# Why is the quasi-Landau spacing at the ionisation threshold $\tfrac32\hbar\omega_c$ and not $\hbar\omega_c$?

**Question**

A free electron in a uniform magnetic field has Landau levels separated by $\hbar\omega_c$, where $\omega_c=eB/m_e$. For an atom in the same field, the quasi-Landau resonances at the ionisation threshold are supposed to be separated by $\tfrac32\hbar\omega_c$. I would have expected an electron with just enough energy to escape to behave like a free one.

How does the factor $3/2$ follow from the Hamiltonian? Why does it depend neither on the field nor on the strength of the Coulomb attraction, and how is the Landau spacing recovered at higher energy? I would also like to see the numbers for the Garton–Tomkins setting, barium at 2.5 T.

**Answer**

In the WKB approximation the level spacing is $2\pi\hbar$ divided by the period of the classical motion. An electron at threshold is not free: at its outer turning point the Coulomb energy is as large in magnitude as the magnetic confinement energy. The attraction shortens the period of the motion across the field to $2/3$ of the cyclotron period, and the spacing grows by the inverse factor. The steps below derive this and then follow the spacing through all energies.

## 1. Premises and conventions

I use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so lengths are in Bohr radii $a_0$ and energies in hartrees $E_h$. The field points along $+z$, and its strength is measured by

$$\gamma=\frac{\hbar\omega_c}{E_h}=\frac{B}{B_0},\qquad B_0=\frac{\hbar}{e a_0^2},$$

where $B_0$ is 2.35 × 10⁵ T. In these units both $\omega_c$ and $\hbar\omega_c$ equal $\gamma$, and the cyclotron period is $T_c=2\pi/\gamma$. Cylindrical coordinates are $(\rho,\varphi,z)$.

The premises are these.

1. One nonrelativistic electron moves around a fixed, singly charged core, outside which its potential energy is $-1/r$. The spin is not coupled to the orbital motion, so for a fixed spin projection its Zeeman energy is a constant, which is dropped.
2. The core has a size of the order of one atomic unit. Its effect is to add a phase $\pi\delta$ to the radial wave function, and $\delta$ is constant over the energies considered.
3. The electron moves in the plane $z=0$, which passes through the core at right angles to the field. The resonance positions are identified with the quantised levels of this planar motion.
4. The radial motion is quantised in the WKB approximation, with $\gamma^{1/3}\ll1$, an energy $|E|\ll1$, and a fixed magnetic quantum number $m$ that is zero or of order one.

## 2. The radial problem

Take the symmetric gauge, $\mathbf A=\tfrac12\gamma\,\hat{\mathbf z}\times\mathbf r$. Then $\nabla\cdot\mathbf A=0$, $\mathbf A\cdot\mathbf p=\tfrac12\gamma L_z$ and $A^2=\tfrac14\gamma^2\rho^2$. For an electron, whose charge is $-1$,

$$H=\frac12(\mathbf p+\mathbf A)^2-\frac1r=\frac{\mathbf p^2}{2}-\frac1r+\frac{\gamma}{2}L_z+\frac{\gamma^2\rho^2}{8}.\tag{1}$$

The Hamiltonian is symmetric under rotations about $z$, so $L_z$ is conserved, with integer eigenvalue $m$. The term $\gamma m/2$ shifts all levels of a given $m$ equally and cancels from their spacings. I therefore write $E$ for the eigenvalue of $H$ minus $\gamma m/2$. "Threshold" means $E=0$, which for $m=0$ is the ionisation limit of the atom without a field.

The force along the field is $-z/r^3$, and it vanishes at $z=0$. A classical orbit that starts with $z=0$ and $p_z=0$ thus stays in that plane, so premise 3 selects a family of classical orbits of (1).

In the plane $r=\rho$. With $\psi=R(\rho)e^{im\varphi}$, the planar Schrödinger equation becomes

$$\frac1\rho\frac{d}{d\rho}\left(\rho\frac{dR}{d\rho}\right)+p^2(\rho)\,R=0,\tag{2}$$

where

$$p^2(\rho)=2\,[E-V(\rho)]-\frac{m^2}{\rho^2},\qquad V(\rho)=-\frac1\rho+\frac{\gamma^2\rho^2}{8}.\tag{3}$$

Here $p$ is the classical radial momentum. The diamagnetic term $\gamma^2\rho^2/8$ grows without bound, so the planar motion is confined at every energy, including $E\ge0$. Call the classically allowed interval $\rho_1<\rho<\rho_2$. For $m\ne0$ both ends are zeros of $p$. For $m=0$ the interval starts at $\rho_1=0$.

## 3. The quantisation condition

To remove the first derivative from (2), put $y=\ln\rho$. Since $\rho\,d/d\rho=d/dy$, multiplying (2) by $\rho^2$ gives

$$\frac{d^2R}{dy^2}+(\rho p)^2R=0.$$

The local wave number in $y$ is $\rho p$, and $\rho p\,dy=p\,d\rho$. The WKB solution in the allowed interval is therefore $(\rho p)^{-1/2}$ times the cosine of $\int p\,d\rho$ plus a constant. Each end of the interval fixes that constant.

**Outer end.** The point $\rho_2$ is a simple zero of $p^2$. The WKB connection formula for a solution that decays beyond such a turning point gives

$$R\propto(\rho p)^{-1/2}\cos\left(\int_\rho^{\rho_2}p\,d\rho'-\frac\pi4\right).\tag{4}$$

**Inner end.** The potential is singular at the origin, so here I match to a solution of the differential equation. For $\rho\ll1/|E|$ and $\rho\ll\gamma^{-2/3}$, the Coulomb term dominates both $E$ and the diamagnetic term, and $p^2$ reduces to $2/\rho-m^2/\rho^2$. In the variable $\sqrt{8\rho}$, equation (2) is then Bessel's equation of order $2|m|$. By premise 4 this region reaches out to $\rho\gg1$, where the regular solution takes its large-argument form,

$$J_{2|m|}\!\left(\sqrt{8\rho}\right)\propto\rho^{-1/4}\cos\left(\sqrt{8\rho}-\pi|m|-\frac\pi4\right).$$

In the same region the phase integral is

$$\int_{\rho_1}^{\rho}p\,d\rho'=2\sqrt{2\rho-m^2}-2|m|\arccos\frac{|m|}{\sqrt{2\rho}},$$

which approaches $\sqrt{8\rho}-\pi|m|$ for $\rho\gg1$, while $(\rho p)^{-1/2}$ becomes proportional to $\rho^{-1/4}$. Comparing the two expressions and adding the core phase of premise 2 gives

$$R\propto(\rho p)^{-1/2}\cos\left(\int_{\rho_1}^{\rho}p\,d\rho'-\frac\pi4+\pi\delta\right).\tag{5}$$

**Matching.** The arguments of the cosines in (4) and (5) have a sum that is independent of $\rho$. The two cosines describe the same function, up to a sign, when this sum is an integer multiple of $\pi$. Hence the levels $E_n$ obey

$$S(E_n)=\pi\left(n+\tfrac12-\delta\right),\qquad S(E)=\int_{\rho_1}^{\rho_2}p\,d\rho,\tag{6}$$

with integer $n$.

## 4. The spacing is set by the period

Differentiate $S$ with respect to $E$. The limits of integration contribute nothing, because each is either a zero of $p$ or the fixed point $\rho=0$. From (3), $\partial p/\partial E=1/p$, and the radial velocity is $\dot\rho=\pm p$. Thus

$$\frac{dS}{dE}=\int_{\rho_1}^{\rho_2}\frac{d\rho}{p}=\frac{T(E)}{2},\tag{7}$$

where $T$ is the time for the trip from $\rho_1$ to $\rho_2$ and back.

By (6), $S$ increases by $\pi$ from one level to the next, and the constant $\delta$ cancels. The mean value theorem then gives

$$E_{n+1}-E_n=\Delta(E^*),\qquad\Delta(E)\equiv\frac{2\pi}{T(E)},\tag{8}$$

for some $E^*$ between the two levels. I call $\Delta(E)$ the local spacing. The core phase moves the individual levels but leaves this function unchanged, so what remains is to calculate a classical period.

## 5. The period at threshold

Take $m=0$; section 8 restores other values. At $E=0$ the outer turning point solves $V=0$, that is $1/\rho=\gamma^2\rho^2/8$. Its value is

$$\rho_0=2\gamma^{-2/3}.\tag{9}$$

With $\rho=\rho_0x$ the diamagnetic term becomes $x^2/\rho_0$, so $p^2=(2/\rho_0)(1/x-x^2)$. Equation (7) gives

$$T(0)=\sqrt{2\rho_0^3}\int_0^1\frac{\sqrt x\,dx}{\sqrt{1-x^3}}.$$

The prefactor is $\sqrt{16/\gamma^2}=4/\gamma$. In the integral substitute $v=x^{3/2}$, for which $\sqrt x\,dx=\tfrac23\,dv$:

$$T(0)=\frac4\gamma\cdot\frac23\int_0^1\frac{dv}{\sqrt{1-v^2}}=\frac4\gamma\cdot\frac23\cdot\frac\pi2=\frac{4\pi}{3\gamma}=\frac23\,T_c.\tag{10}$$

Inserting this in (8) gives $\Delta(0)=\tfrac32\gamma$. In ordinary units,

$$\boxed{\Delta(0)=\frac32\,\hbar\omega_c=\frac32\,\frac{\hbar eB}{m_e}}\tag{11}$$

The same scaling tells us which levels lie at threshold. Substituting $v=x^3$ turns the action into a beta integral:

$$S(0)=\sqrt{2\rho_0}\int_0^1\sqrt{\frac{1-x^3}{x}}\,dx=\frac23\,\frac{\Gamma(1/6)\,\Gamma(3/2)}{\Gamma(5/3)}\,\gamma^{-1/3}.\tag{12}$$

By (6), the threshold is reached when $n+\tfrac12-\delta$ equals 1.160 times $\gamma^{-1/3}$. The condition $\gamma^{1/3}\ll1$ of premise 4 therefore means that the levels at threshold have large quantum numbers.

## 6. Where the factor comes from

To see which feature of the Coulomb potential produces $3/2$, replace $-1/\rho$ by $-Z/\rho^k$, with $Z>0$ and $0\le k<2$. At $E=0$ and $m=0$, energy conservation reads

$$\dot\rho^2=\frac{2Z}{\rho^k}-\frac{\gamma^2\rho^2}{4}.$$

Define $w=\rho^a$ with $a=1+k/2$. Then $\dot w^2=a^2\rho^k\dot\rho^2$ and $\rho^{k+2}=w^2$, so

$$\dot w^2+\left(\frac{a\gamma}{2}\right)^2w^2=2Za^2.$$

This is the energy equation of a harmonic oscillator of angular frequency $a\gamma/2$. The trip from $w=0$ out to the turning point and back is half an oscillation. It takes the time $T=2\pi/(a\gamma)$, and so

$$\frac{2\pi}{T}=\left(1+\frac k2\right)\omega_c.\tag{13}$$

The strength $Z$ sets the amplitude of this oscillator and does not enter its frequency. The field enters through the overall factor $\omega_c$. The ratio of the two frequencies is therefore fixed by the exponent $k$ alone.

For $k=0$ the added potential is a constant. The electron is then a free one with kinetic energy $Z$, and (13) returns the cyclotron frequency. For $k=1$ the factor is $3/2$, and with $Z=1$ the threshold orbit is

$$\rho(t)=\rho_0\sin^{2/3}\left(\tfrac34\gamma t\right),\qquad0\le t\le\frac{4\pi}{3\gamma}.$$

## 7. The spacing at other energies

Return to the Coulomb potential with $m=0$, and introduce the scaled energy

$$\eta=\rho_0E=2E\gamma^{-2/3}.$$

With $\rho=\rho_0x$ as before,

$$p^2=\frac{2}{\rho_0}\,\frac{1+\eta x-x^3}{x}.$$

The scaled turning point $\xi=\rho_2/\rho_0$ satisfies

$$\eta=\xi^2-\frac1\xi.\tag{14}$$

The right side rises strictly from $-\infty$ to $+\infty$ as $\xi$ runs over the positive numbers, so each energy has one turning point. Dividing out this root factorises the cubic:

$$1+\eta x-x^3=(\xi-x)\left(x^2+\xi x+\frac1\xi\right).$$

Now put $x=\xi\sin^2\theta$ and $\lambda=\xi^{-3}$. Since $\lambda=8/(\gamma^2\rho_2^3)$, this parameter is the magnitude of the Coulomb energy divided by the diamagnetic energy, both taken at the turning point. The cubic becomes $\xi^3\cos^2\theta\,(\sin^4\theta+\sin^2\theta+\lambda)$, and $dx=2\xi\sin\theta\cos\theta\,d\theta$. The integrals in (6) and (7) turn into

$$S=4\gamma^{-1/3}\xi^2\int_0^{\pi/2}\cos^2\theta\,\sqrt{\sin^4\theta+\sin^2\theta+\lambda}\;d\theta,\tag{15}$$

$$\frac{T}{T_c}=\tau(\lambda)\equiv\frac4\pi\int_0^{\pi/2}\frac{\sin^2\theta\;d\theta}{\sqrt{\sin^4\theta+\sin^2\theta+\lambda}}.\tag{16}$$

The local spacing is $\Delta=\hbar\omega_c/\tau(\lambda)$. Threshold corresponds to $\xi=\lambda=1$, where (10) says that $\tau(1)=2/3$. Four consequences follow from (16).

**The spacing falls steadily with energy.** Raising $E$ raises $\xi$ and lowers $\lambda$. This increases the integrand of (16) at every $\theta>0$, so $T$ increases and $\Delta$ decreases. If $\lambda_n$ is the value at $E_n$, equation (8) then gives the bounds

$$\frac{1}{\tau(\lambda_{n+1})}<\frac{E_{n+1}-E_n}{\hbar\omega_c}<\frac{1}{\tau(\lambda_n)}.\tag{17}$$

**Far above threshold it tends to the Landau spacing.** For $\eta\gg1$ we have $\lambda\to0$. This regime is $\gamma^{2/3}\ll E\ll1$, which premise 4 allows. By monotone convergence the limit can be taken inside the integral, and with $v=\cos\theta$,

$$\tau(0)=\frac4\pi\int_0^{\pi/2}\frac{\sin\theta\,d\theta}{\sqrt{1+\sin^2\theta}}=\frac4\pi\int_0^1\frac{dv}{\sqrt{2-v^2}}=1.$$

Thus $\Delta$ approaches $\hbar\omega_c$ from above. The free-electron behaviour you expected sets in when the Coulomb energy at the turning point is small compared with the diamagnetic energy.

**Far below threshold it tends to the Rydberg spacing.** For $\eta\ll-1$, equation (14) gives $\xi\simeq1/|\eta|$, so $\lambda$ is large and (16) gives $\tau\simeq\lambda^{-1/2}=\xi^{3/2}$. Using $\rho_0^{3/2}=\sqrt8/\gamma$,

$$\Delta\simeq\gamma\,(\rho_0|E|)^{3/2}=(2|E|)^{3/2}.$$

The field has dropped out. The result equals $dE/d\nu=\nu^{-3}$ for a Rydberg series $E=-1/(2\nu^2)$.

**The spacing passes through $\tfrac32\hbar\omega_c$ with a finite slope.** At $\xi=1$ we have $d\eta/d\xi=3$ and $d\lambda/d\xi=-3$, so $\lambda=1-\eta+O(\eta^2)$. Differentiating (16) under the integral sign gives $\tau=\tfrac23+\kappa\eta+O(\eta^2)$, with

$$\kappa=\frac2\pi\int_0^{\pi/2}\frac{\sin^2\theta\;d\theta}{(\sin^4\theta+\sin^2\theta+1)^{3/2}}.$$

Numerical integration gives $\kappa$ = 0.1585. Taking the reciprocal of $\tau$,

$$\frac{\Delta}{\hbar\omega_c}=\frac32-\frac94\,\kappa\,\eta+O(\eta^2).\tag{18}$$

Near threshold one step in $n$ changes $\eta$ by $\rho_0\cdot\tfrac32\gamma=3\gamma^{1/3}$ to leading order. The two levels that enclose $E=0$ are therefore separated by $\tfrac32\hbar\omega_c$ with a relative correction of order $\gamma^{1/3}$ at most.

The local spacing falls smoothly from near the Rydberg spacing, which vanishes at threshold, through $\tfrac32\hbar\omega_c$ at $\eta=0$ and on towards the Landau value $\hbar\omega_c$. The figure shows $\Delta/\hbar\omega_c$ from (14) and (16) for $m=0$, a curve that is the same for every field when plotted against $\eta$. The points are the spacings of the four pairs of levels calculated in section 9 for barium at 2.5 T, each placed midway between its two levels.

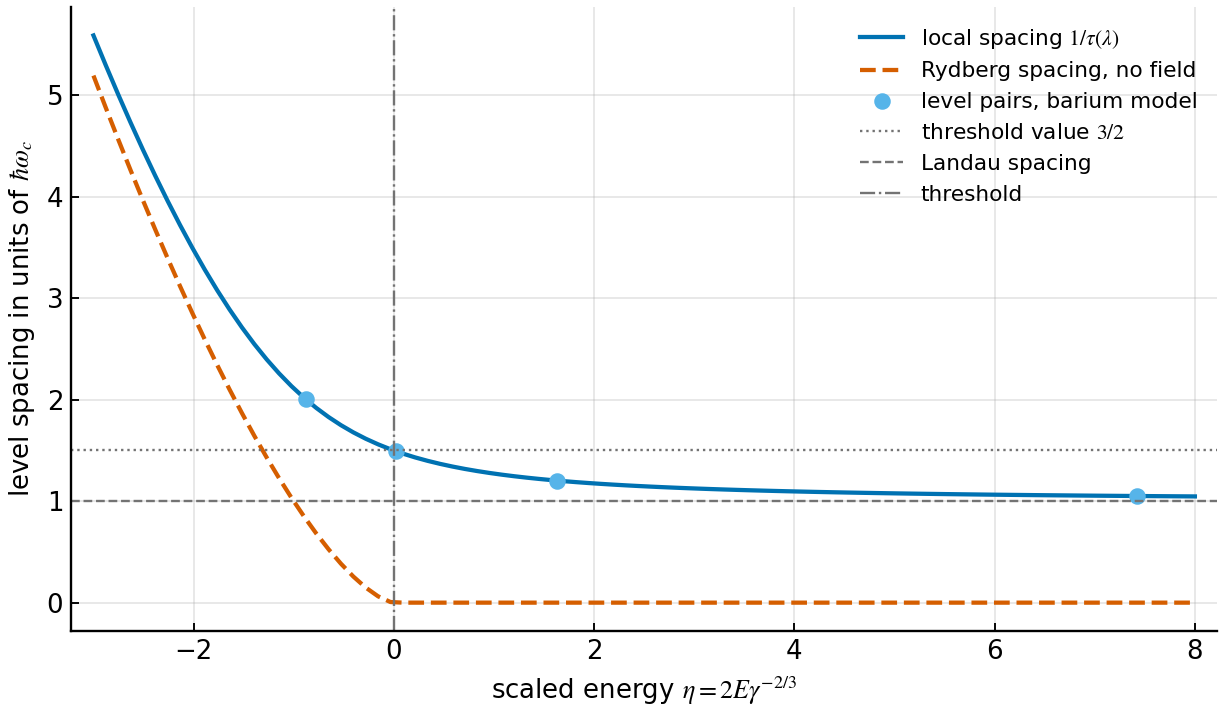

## 8. Nonzero magnetic quantum number

For $m\ne0$ the same scaling turns (3) into

$$p^2=\frac{2}{\rho_0}\,\frac{-x^4+\eta x^2+x-\mu^2}{x^2},\qquad\mu^2=\frac{m^2}{2\rho_0}=\frac{m^2\gamma^{2/3}}{4}.$$

Let $x_1<x_2$ be the two positive roots of the quartic, which are the scaled turning points, and write $s=x_1+x_2$. The quartic has no cubic term and its linear coefficient is 1. These two facts fix the remaining quadratic factor:

$$-x^4+\eta x^2+x-\mu^2=(x_2-x)(x-x_1)\left(x^2+sx+x_1x_2+\frac1s\right).$$

The substitution $x=x_1+(x_2-x_1)\sin^2\theta$ gives $dx/\sqrt{(x_2-x)(x-x_1)}=2\,d\theta$, and (7) becomes

$$\frac{T}{T_c}=\frac4\pi\int_0^{\pi/2}\frac{x\;d\theta}{\sqrt{x^2+sx+x_1x_2+1/s}}.\tag{19}$$

The denominator is at least $s^{-1/2}$, so the integral is continuous in the roots. As $\mu\to0$ at fixed $\eta$, we have $x_1\to0$ and $x_2\to\xi$, and (19) goes over into (16). For any fixed $m$, the threshold spacing therefore tends to $\tfrac32\hbar\omega_c$ in the limit $|m|\gamma^{1/3}\to0$.

## 9. Numbers for barium at 2.5 T

Represent the atom by the model of section 1, with one excited electron outside a fixed Ba$^+$ core. I assume $m=0$ and a core phase $\delta$ = 0. The numbers that follow belong to this model.

The field corresponds to $\gamma$ = 1.06 × 10⁻⁵, so $\gamma^{1/3}$ = 0.0220. The cyclotron energy $\hbar\omega_c$ is 0.289 meV, or 2.33 cm$^{-1}$ in wavenumbers, and the cyclotron period is 14.3 ps.

By (9) and (10), the electron at threshold travels out to 219 nm and returns to the core after 9.53 ps. By (11), the quasi-Landau spacing at threshold is

**$\Delta(0)$ = 0.434 meV, or 3.50 cm$^{-1}$.**

For $|m|=1$ the centrifugal parameter $\mu^2$ is 1.21 × 10⁻⁴. Equation (19) at $E=0$ then gives a local spacing of 1.49986 times $\hbar\omega_c$, which differs from $3/2$ by less than one part in a thousand.

For the individual $m=0$ levels, equation (12) gives $S(0)/\pi$ = 52.73, so the threshold lies between $n$ = 52 and the next level. To find each level, solve (6) for $\xi$ with the action (15), and then obtain its energy from (14). The last three columns of the table are the three members of (17).

| $n$ | $E_n/hc$ (cm$^{-1}$) | $\eta$ at $E_n$ | $1/\tau(\lambda_{n+1})$ | $(E_{n+1}-E_n)/\hbar\omega_c$ | $1/\tau(\lambda_n)$ |
|---|---|---|---|---|---|
| 40 | -49.0 | -0.924 | 1.9679 | 2.0047 | 2.0430 |
| 52 | -0.8 | -0.015 | 1.4824 | 1.4938 | 1.5054 |
| 80 | 85.2 | 1.604 | 1.2010 | 1.2032 | 1.2055 |
| 200 | 392.5 | 7.395 | 1.0511 | 1.0513 | 1.0515 |

The second row is the pair of levels that encloses the threshold. The linear formula (18), evaluated midway between them, gives 1.494 for their spacing in units of $\hbar\omega_c$. The levels themselves are 3.49 cm$^{-1}$ apart, within one per cent of $\tfrac32\hbar\omega_c$. By the last row the spacing has fallen to 2.45 cm$^{-1}$, on its way down to the Landau value of 2.33 cm$^{-1}$.